# Choosing a cell for the corner potential of a quantum dot

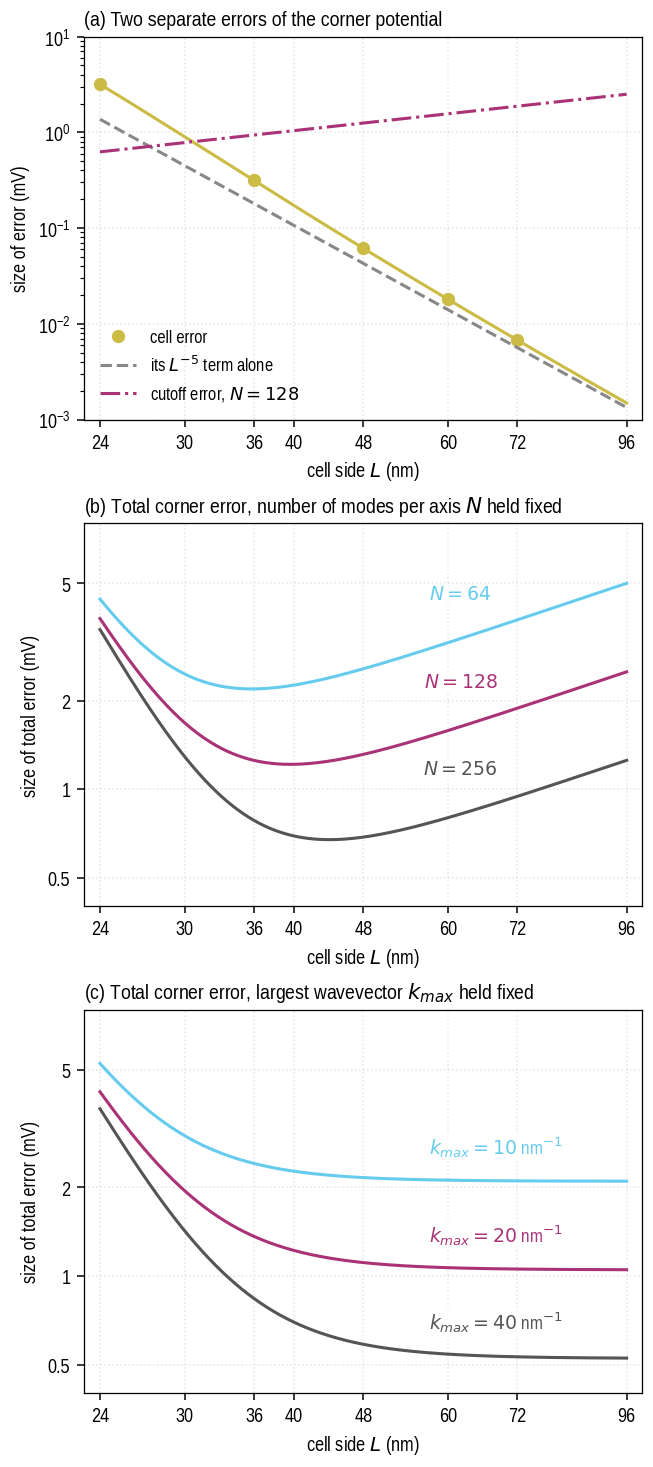

*The system is an idealized, sharp-edged InGaAs dot (12 × 12 × 6 nm) in GaAs. Its piezoelectric potential is summed as a Fourier series in a periodic cube of side $L$, with $N$ modes per axis. The largest wavevector is $k_{max}=2\pi N/L$. Both errors at the corner have the same sign, so their sizes add.*

**Panel (a), magenta line.** The potential has a cusp at the corner, so the cutoff error falls only as $1/k_{max}$. With $N$ fixed, that makes it proportional to $L$: a bigger cell spreads the same modes over coarser detail.

**Panel (a), yellow points at 36 and 48 nm.** This error comes from the dot's periodic images. Between these points it drops from about 0.32 to 0.062 mV, so locally it follows $L^{-p}$ with

$$p\approx\frac{\ln(0.32/0.062)}{\ln(48/36)}\approx5.7.$$

The dashed line shows the limiting power, 5. The yellow curve is steeper because a further $L^{-7}$ term has not yet died away.

**Panel (b), bottom of the magenta curve.** Enlarge $L$ by 1% here: the cutoff error rises by 1%, and the cell error falls by about $p$%. The two changes cancel when the cutoff error is $p$ times the cell error. The best cell therefore lies to the right of the crossing in (a), not at it. Carry the $L$ of this minimum up to (a) and compare the heights of the magenta and yellow lines there; their ratio should be close to 5.7.

**Panel (b), from one minimum to the next.** Keeping that balance requires $L/N\propto L^{-p}$, so

$$L_{\rm best}\propto N^{1/(p+1)},\qquad \text{least error}\propto N^{-p/(p+1)}.$$

Doubling $N$ should move the minimum right by a factor of about 1.11 and multiply its height by about 0.55. Test this on the three curves. Each step costs eight times as many modes, yet the best cell barely grows.

**Panel (b), below the dark grey curve.** Now place a curve that isn't drawn, $N=512$. Read the dark grey minimum and apply the two factors. You should land near 49 nm and 0.37 mV.

**Panel (c), right-hand end of the dark grey curve.** Here $N$ grows with $L$, so the cutoff error stays constant and becomes a floor. Suppose you need a total error below 0.3 mV. Doubling $k_{max}$ to 80 nm⁻¹ halves this floor, leaving roughly 0.04 mV for the cell error. Return to the yellow points in (a) and pick the smallest marked cell that fits. Then $N=k_{max}L/2\pi$ gives about 764 modes per axis.